We seek one gate setting at which an Arrhenius sweep from 300 K to 260 K fixes the energy scale and the gate response at 300 K gives $D$, the thermally broadened density of trap and band states. In our model, a thinner oxide holds the Fermi level more firmly during heating (Fig. 1b), but its larger capacitance amplifies errors in $D$ (Fig. 1c). A usable depth must lie right of the oxide's crossing in (b) and left of any crossing in (c). For 10 nm these crossings come in the wrong order; 100 nm qualifies only where the 260 K current is too small. We therefore choose 30 nm and set $u$ midway between its crossings. The window is about 25 meV wide. The roughly sevenfold error amplification there implies $s\approx1-1/7\approx0.86$, so the gate voltage may vary by about 30 mV across it. Threshold drift must be excluded separately: 0.1 mV/K would add about 26 meV to $u-E_A$.

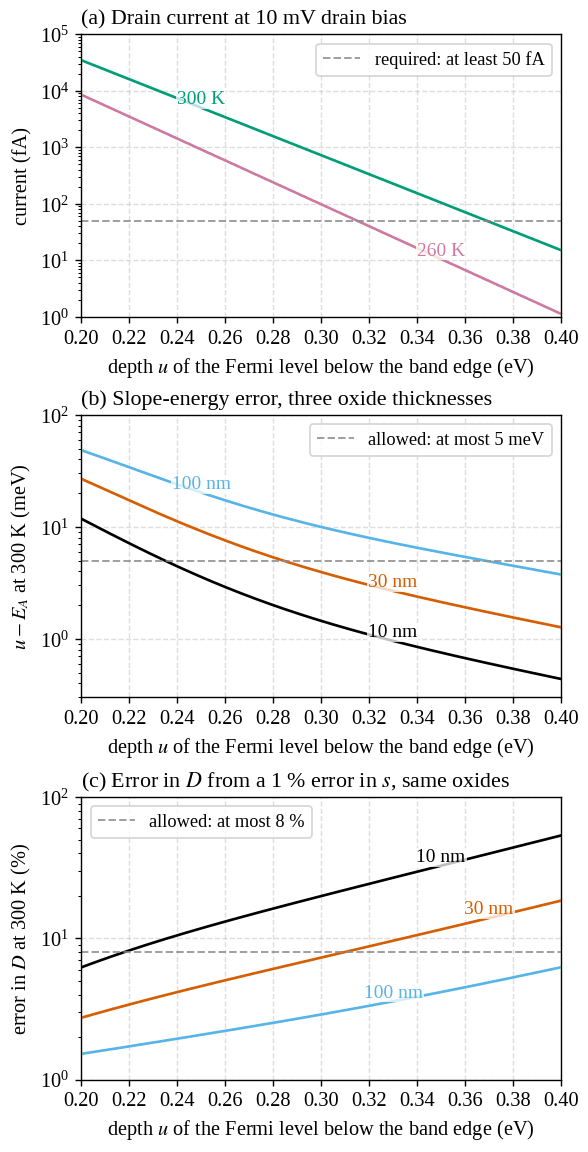

**Figure 1.** Design limits calculated for a 10 nm film with representative amorphous-oxide parameters, not fitted to a device. (a) Current for equal channel width and length and mobility 10 cm²/Vs. (b) Depth $u$ minus Arrhenius slope energy $E_A$, after removal of $T^{3/2}$. (c) Relative error in $D$ from a 1% error in $s=-du/d(qV_G)$. Labels in (b,c) give SiO₂ thickness.